# Early precipitation law for a supersaturated laser-doped layer

## Problem

Laser melting and rapid resolidification have left a layer with a uniform solute concentration $C_0$, above the solubility $C_{\rm eq}$ at the temperature of a later anneal. During this anneal the excess solute precipitates on $N$ nuclei per unit volume.

- **(a)** Find the growth law of one isolated spherical precipitate under diffusion control.
- **(b)** Reduce this law for small supersaturation.
- **(c)** Derive the precipitated fraction of the excess solute at early times.
- **(d)** Find the range of times in which the spheres may be treated as isolated.
- **(e)** Evaluate the result for a model of Sb-supersaturated Si annealed at 800 °C.

## Premises and conventions

Every concentration is a number of solute atoms per unit volume. The distance from the centre of a precipitate is $r$, the radius of the precipitate is $R(t)$, its volume is $V=4\pi R^3/3$, and the concentration in the surrounding matrix is $C(r,t)$.

1. **Initial state.** The anneal is isothermal and starts at $t=0$, when the matrix has the uniform concentration $C_0$.
2. **Nuclei.** All nuclei are present at $t=0$, with zero initial radius, at independent random positions. Their number density $N$ stays constant.
3. **Precipitates.** Each is a sphere of fixed, uniform solute concentration $C_p$, with $C_p>C_0>C_{\rm eq}$. It replaces the matrix volume for volume, so the matrix stays at rest.
4. **Transport.** The matrix is a continuum in which the solute flux obeys Fick's law with a constant diffusivity $D$.
5. **Diffusion control.** The matrix at the interface is in local equilibrium with the precipitate. Its concentration there is $C_{\rm eq}$, taken to be independent of radius and stress.
6. **Isolation.** Each sphere grows as if alone in an unbounded matrix whose concentration far away is $C_0$. The layer thickness $h$ is large compared with the diffusion length $\ell=\sqrt{2Dt}$ and with the length $b=(3/4\pi N)^{1/3}$, the radius of a sphere of volume $1/N$. The results refer to the interior of the layer.
7. **Small supersaturation.** Both $C_0-C_{\rm eq}$ and $C_{\rm eq}$ are much less than $C_p$.

Define the excess concentration and two dimensionless supersaturations:

$$
\Delta C=C_0-C_{\rm eq},\qquad S=\frac{\Delta C}{C_p-C_{\rm eq}},\qquad s=\frac{\Delta C}{C_p}. \tag{1}
$$

Premise 3 gives $0<S<1$. The two measures are related by

$$
S=\frac{s}{1-C_{\rm eq}/C_p}, \tag{2}
$$

so premise 7 makes both small and makes their ratio tend to 1. Part (a) uses premises 1 to 6; premise 7 enters in part (b).

## (a) Growth of one isolated sphere

### Step 1. The diffusion problem

Fick's law and conservation of solute give, in spherical symmetry,

$$
\frac{\partial C}{\partial t}=D\left(\frac{\partial^2C}{\partial r^2}+\frac{2}{r}\frac{\partial C}{\partial r}\right),\qquad r>R(t). \tag{3}
$$

Premises 1, 5 and 6 supply the conditions

$$
C(r,0)=C_0,\qquad C(R,t)=C_{\rm eq},\qquad C(\infty,t)=C_0 .
$$

The motion of the interface follows from a solute balance. In a time $dt$ the interface sweeps a shell of volume $4\pi R^2\,dR$, whose concentration rises from $C_{\rm eq}$ to $C_p$. The shell therefore takes up $(C_p-C_{\rm eq})\,4\pi R^2\,dR$ atoms. They arrive by diffusion down the gradient, which delivers $4\pi R^2D\,(\partial C/\partial r)_R\,dt$ atoms. Equating the two amounts gives

$$
(C_p-C_{\rm eq})\frac{dR}{dt}=D\left.\frac{\partial C}{\partial r}\right|_{r=R},\qquad R(0)=0. \tag{4}
$$

### Step 2. Reduction to one variable

Equations (3) and (4) and their conditions are unchanged when all lengths are multiplied by a factor $\kappa$ and all times by $\kappa^2$. We seek a solution with the same invariance:

$$
C=C(\eta),\qquad \eta=\frac{r}{2\sqrt{Dt}},\qquad R=2\lambda\sqrt{Dt}. \tag{5}
$$

Here $\lambda$ is a positive constant to be determined, and the interface lies at $\eta=\lambda$. With a prime for $d/d\eta$, the chain rule gives

$$
\frac{\partial C}{\partial t}=-\frac{\eta}{2t}\,C',\qquad \frac{\partial C}{\partial r}=\frac{C'}{2\sqrt{Dt}},\qquad \frac{\partial^2C}{\partial r^2}=\frac{C''}{4Dt}.
$$

Inserting these in (3) and multiplying by $4t$ yields

$$
C''+\left(\frac{2}{\eta}+2\eta\right)C'=0 .
$$

The integrating factor is $\eta^2e^{\eta^2}$. Hence $\eta^2e^{\eta^2}C'$ is constant, and $C'$ is proportional to $e^{-\eta^2}/\eta^2$.

### Step 3. The concentration profile

Define the integral of this slope that vanishes at infinity, and integrate once by parts:

$$
F(\eta)=\int_\eta^\infty\frac{e^{-u^2}}{u^2}\,du=\frac{e^{-\eta^2}}{\eta}-\sqrt{\pi}\,\operatorname{erfc}\eta, \tag{6}
$$

where $\operatorname{erfc}\eta=(2/\sqrt{\pi})\int_\eta^\infty e^{-u^2}du$. The two boundary conditions fix the two constants of integration:

$$
C(r,t)=C_0-\Delta C\,\frac{F(\eta)}{F(\lambda)}. \tag{7}
$$

At $\eta=\lambda$ this equals $C_{\rm eq}$, and for $\eta\to\infty$ it tends to $C_0$. The limit $t\to0$ at fixed $r$ also sends $\eta$ to infinity, so the initial condition is satisfied.

### Step 4. The growth constant

Differentiate (7), using $F'(\eta)=-e^{-\eta^2}/\eta^2$ and $2\sqrt{Dt}=R/\lambda$. The gradient at the interface is

$$
\left.\frac{\partial C}{\partial r}\right|_{r=R}=\frac{\Delta C\,e^{-\lambda^2}}{2\sqrt{Dt}\,\lambda^2F(\lambda)}=\frac{\Delta C}{R\,B(\lambda)}, \tag{8}
$$

with

$$
B(\lambda)=\lambda e^{\lambda^2}F(\lambda)=1-\sqrt{\pi}\,\lambda\,e^{\lambda^2}\operatorname{erfc}\lambda . \tag{9}
$$

The first form shows that $B>0$, and the second that $B<1$.

Substituting (8) in (4) gives $R\,dR/dt=SD/B$. From (5), $R^2=4\lambda^2Dt$, so that $R\,dR/dt=2\lambda^2D$. The time drops out of both expressions, and they agree when

$$
\boxed{S=2\lambda^2B(\lambda)} \tag{10}
$$

To see that (10) determines $\lambda$, write its right side as $2\lambda^3e^{\lambda^2}F(\lambda)$ and substitute $u^2=\lambda^2+v$ in the integral (6):

$$
2\lambda^2B(\lambda)=\int_0^\infty e^{-v}\left(1+\frac{v}{\lambda^2}\right)^{-3/2}dv . \tag{11}
$$

For each $v>0$ the integrand increases with $\lambda$, from 0 towards $e^{-v}$. The integral therefore rises continuously and monotonically from 0 to 1. For every $S$ between 0 and 1, equation (10) has one positive root, and this root tends to zero with $S$. Equations (5), (7) and (10) answer part (a).

## (b) Small supersaturation

### Step 5. Expansion of the root

Since $\lambda$ is small when $S$ is small, use $e^{\lambda^2}\operatorname{erfc}\lambda=1-2\lambda/\sqrt{\pi}+O(\lambda^2)$ in (9):

$$
B(\lambda)=1-\sqrt{\pi}\,\lambda+2\lambda^2+O(\lambda^3). \tag{12}
$$

At lowest order $B=1$, and (10) gives $\lambda=\sqrt{S/2}$. Putting this value into the linear term of (12) gives the next order:

$$
\frac{2\lambda^2}{S}=\frac{1}{B}=1+\sqrt{\frac{\pi S}{2}}+O(S). \tag{13}
$$

The radius obeys $R^2=4\lambda^2Dt=2SDt/B$. Under premise 7, $B\to1$ and $S/s\to1$, so at leading order

$$
\boxed{R(t)=\sqrt{2sDt}} \tag{14}
$$

### Step 6. The field near the sphere

Equation (14) says that $R=\sqrt{s}\,\ell$: the sphere is much smaller than the diffusion length. There is thus a region $R\le r\ll\ell$ in which $\eta$ is small and (6) reduces to $F\approx1/\eta$. In this region (7) becomes

$$
C=C_0-\Delta C\,\frac{R}{r}.
$$

This profile solves (3) with the time derivative set to zero, so the field near the sphere is the steady field belonging to the current radius. The number of atoms reaching the sphere per unit time follows from (8) with $B=1$:

$$
J=4\pi R^2D\,\frac{\Delta C}{R}=4\pi DR\,\Delta C . \tag{15}
$$

## (c) The precipitated fraction

### Step 7. Definition

Excess solute means solute above the level $C_{\rm eq}$. A unit volume of the layer contains the excess $\Delta C$, of which each precipitate holds $(C_p-C_{\rm eq})V$. The precipitated fraction of the excess is therefore

$$
X=\frac{NV\,(C_p-C_{\rm eq})}{\Delta C}=\frac{4\pi N}{3}\,\frac{R^3}{S}. \tag{16}
$$

With this definition $X=0$ at the start, and $X=1$ when the whole matrix has fallen to $C_{\rm eq}$. The precipitates occupy the volume fraction $NV=SX$.

### Step 8. Insertion of the growth law

By premises 2 and 6 all spheres have the same radius at a given time. Inserting $R^3=(2SDt/B)^{3/2}$ in (16) gives the fraction for isolated spheres:

$$
X_{\rm iso}=\frac{4\pi N}{3}\sqrt{S}\,(2Dt)^{3/2}\,B^{-3/2}. \tag{17}
$$

Now replace $S$ by $s$ with (2). The result is $X_{\rm iso}=G\,X_0$, where

$$
\boxed{X_0(t)=\frac{4\pi N}{3}\,\sqrt{s}\,(2Dt)^{3/2}} \tag{18}
$$

and the factor $G$ is independent of time. By (13),

$$
G=\frac{B^{-3/2}}{\sqrt{1-C_{\rm eq}/C_p}}=\frac{1+\tfrac32\sqrt{\pi S/2}+O(S)}{\sqrt{1-C_{\rm eq}/C_p}}. \tag{19}
$$

Under premise 7, $G\to1$, and **(18) is the early precipitation law**. Since $B<1$, we have $G>1$: at finite supersaturation (18) lies below the isolated-sphere result.

The power $\sqrt{s}$ has two sources. The volume of a sphere is proportional to $s^{3/2}$, and the excess by which the precipitated amount is divided is proportional to $s$.

### Step 9. Check by the accumulated flux

The same fraction must result from adding up the atoms that have arrived at the spheres. With (14) and (15),

$$
\frac{N}{\Delta C}\int_0^tJ\,dt'=4\pi ND\sqrt{2sD}\;\frac23\,t^{3/2}=\frac{4\pi N}{3}\sqrt{s}\,(2Dt)^{3/2},
$$

which is (18).

### Step 10. The time scale

Using $4\pi N/3=1/b^3$, the law takes the form

$$
X_0=\sqrt{s}\left(\frac{\ell}{b}\right)^3=\left(\frac{t}{\tau}\right)^{3/2},\qquad \tau=\frac{b^2}{2D\,s^{1/3}} . \tag{20}
$$

A plot of $\ln X_0$ against $\ln t$ is a straight line of slope $3/2$. The time needed to reach a given small fraction is proportional to $D^{-1}N^{-2/3}s^{-1/3}$.

## (d) The range of early times

### Step 11. Depletion caused by the other spheres

Each sphere removes solute from the matrix around it. To find the total deficit, integrate by parts, using $F'=-e^{-\eta^2}/\eta^2$:

$$
\int_\lambda^\infty\eta^2F(\eta)\,d\eta=-\frac{\lambda^3F(\lambda)}{3}+\frac{e^{-\lambda^2}}{6}=\frac{\lambda^3F(\lambda)}{3}\left(\frac1S-1\right).
$$

The last equality uses (10) in the form $e^{-\lambda^2}=2\lambda^3F(\lambda)/S$. With (7) and $r=2\sqrt{Dt}\,\eta$, the deficit around one sphere is

$$
\int_R^\infty(C_0-C)\,4\pi r^2\,dr=V\,\Delta C\left(\frac1S-1\right)=V\,(C_p-C_0). \tag{21}
$$

This equals the solute gained by the volume $V$ since $t=0$, so the solution conserves solute.

Now take one nucleus and superpose the isolated-sphere deficits of all the others at its position. By premise 2, the mean number of other nuclei at distances between $r$ and $r+dr$ is $4\pi Nr^2dr$. The mean lowering $\delta C$ of the concentration is then $N$ times the integral (21). Since $C_p-C_0=(1-S)(C_p-C_{\rm eq})$, equation (16) gives

$$
\frac{\delta C}{\Delta C}=(1-S)\,X_{\rm iso}. \tag{22}
$$

On average, the neighbours reduce the concentration difference that drives growth by a fraction close to $X_{\rm iso}$. Isolation is therefore a consistent premise while $X_0\ll1$, that is, while $t\ll\tau$.

### Step 12. The first correction from competition

To follow this reduction in time, replace the isolation in premise 6 by a mean-field premise: each sphere has the steady field of step 6, with the mean matrix concentration $\bar C(t)$ in place of $C_0$. Call the resulting fraction $X_m$. The excess solute is shared between the precipitates and the matrix, which fills the volume fraction $1-SX_m$:

$$
\Delta C=X_m\,\Delta C+(1-SX_m)(\bar C-C_{\rm eq}).
$$

At leading order under premise 7 this gives $\bar C-C_{\rm eq}=\Delta C\,(1-X_m)$, and the interface balance (4) becomes

$$
R\,\frac{dR}{dt}=sD\,(1-X_m).
$$

Put $y=X_m^{1/3}$. To the same order, (16) gives $R=b\,s^{1/3}y$, and with $\tau$ from (20),

$$
2y\,\frac{dy}{dt}=\frac{1-y^3}{\tau},\qquad y(0)=0 .
$$

Separate the variables and use the partial fractions

$$
\frac{2u}{1-u^3}=\frac23\left(\frac{1}{1-u}+\frac{u-1}{1+u+u^2}\right).
$$

Integration from 0 to $y$ yields

$$
\frac{t}{\tau}=\frac13\ln\frac{1+y+y^2}{(1-y)^2}-\frac{2}{\sqrt3}\left(\arctan\frac{2y+1}{\sqrt3}-\frac{\pi}{6}\right). \tag{23}
$$

For small $y$, expand the integrand as $2u+2u^4+\dots$ and integrate term by term:

$$
\frac{t}{\tau}=X_m^{2/3}\left(1+\frac25X_m+O(X_m^2)\right).
$$

Raising both sides to the power $3/2$ gives $X_0=X_m\left[1+\tfrac35X_m+O(X_m^2)\right]$. Inverting this series,

$$
X_m=X_0\left(1-\frac35X_0+O(X_0^2)\right). \tag{24}
$$

The early law is thus the first term of the mean-field solution, and competition lowers the fraction by the relative amount $3X_0/5$ at first order.

**Range of validity.** Equation (18) holds under premises 1 to 5, with $s\ll1$, $C_{\rm eq}\ll C_p$, $t\ll\tau$, and $\ell$ and $b$ both small compared with $h$.

## (e) Numerical illustration

Consider a model of a laser-doped Si layer supersaturated with Sb and annealed at 800 °C for $t$ = 1800 s. The temperature enters through $D$ and $C_{\rm eq}$. All the parameters below are assumed round values for this temperature, so the results are those of the model and are not measured properties of Sb in Si.

| Parameter | Assumed value |
|---|---|
| Trapped Sb concentration $C_0$ | 2 × 10²⁰ cm$^{-3}$ |
| Solubility $C_{\rm eq}$ | 2 × 10¹⁹ cm$^{-3}$ |
| Sb concentration in the precipitate $C_p$ | 3 × 10²² cm$^{-3}$ |
| Diffusivity $D$ | 10⁻¹⁵ cm$^2$/s |
| Density of nuclei $N$ | 10¹⁶ cm$^{-3}$ |
| Layer thickness $h$ | 400 nm |

**Supersaturation.** From (1), the excess is $\Delta C$ = 1.80 × 10²⁰ cm$^{-3}$ and $s$ = 0.00600. The ratio $C_{\rm eq}/C_p$ is 6.67 × 10⁻⁴. Both ratios are below one hundredth, as premise 7 requires them to be small.

**Lengths.** The diffusion length is $\ell$ = 19.0 nm, and $b$ = 28.8 nm. Each is less than a tenth of the layer thickness, in keeping with premise 6.

**Size of a precipitate.** Equation (14) gives $R$ = 1.47 nm. A sphere of this radius contains $C_pV$ = 400 Sb atoms.

**Precipitated fraction.** Equation (20) gives $\tau$ = 2.28 × 10⁴ s, so that $t/\tau$ = 0.0789. The early law (18) then gives

$X_0=\sqrt{s}\,(\ell/b)^3$ = 0.0222.

The precipitated excess is $X_0\,\Delta C$ = 3.99 × 10¹⁸ cm$^{-3}$, which equals $N$ times the number of atoms per sphere.

**Correction for finite supersaturation.** The root of (10) is $\lambda$ = 0.0576, against the leading value $\sqrt{S/2}$ = 0.0548. The first form of (19) gives $G$ = 1.16, so isolated spheres hold the fraction $X_{\rm iso}$ = 0.0258.

**Correction for competition.** Taken separately, at leading order in $s$, the mean-field equation (23) gives $X_m$ = 0.0219. This lies 1.3 % below $X_0$, in agreement with the first-order term of (24). Competition is the smaller of the two corrections at this time.

The competition of step 12 grows with time, as the logarithmic plot of $X_0$, $X_{\rm iso}$ and $X_m$ against $t$ shows for the model layer at 800 °C, with the parameters of the table held fixed. The early law is a straight line of slope $3/2$, and $X_{\rm iso}$ runs parallel to it, higher by the constant factor $G$ = 1.16. The mean-field fraction follows the early law while $t\ll\tau$, but bends well below it as $t$ approaches $\tau$ = 2.28 × 10⁴ s, where $X_0$ reaches 1 and the early law no longer applies.

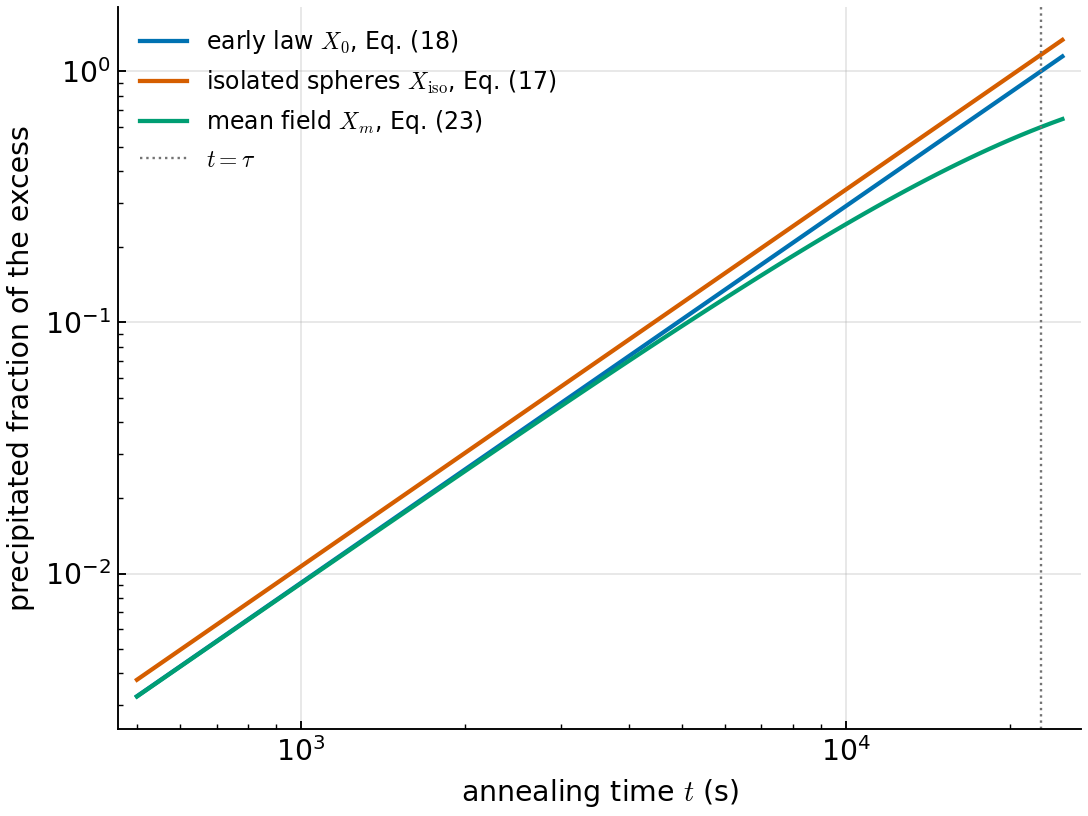

**Answer.** After 1800 s at 800 °C, the early law gives a precipitated fraction of **2.2 %** of the excess Sb in the model layer. Keeping the finite supersaturation in the isolated-sphere solution raises this to 2.6 %.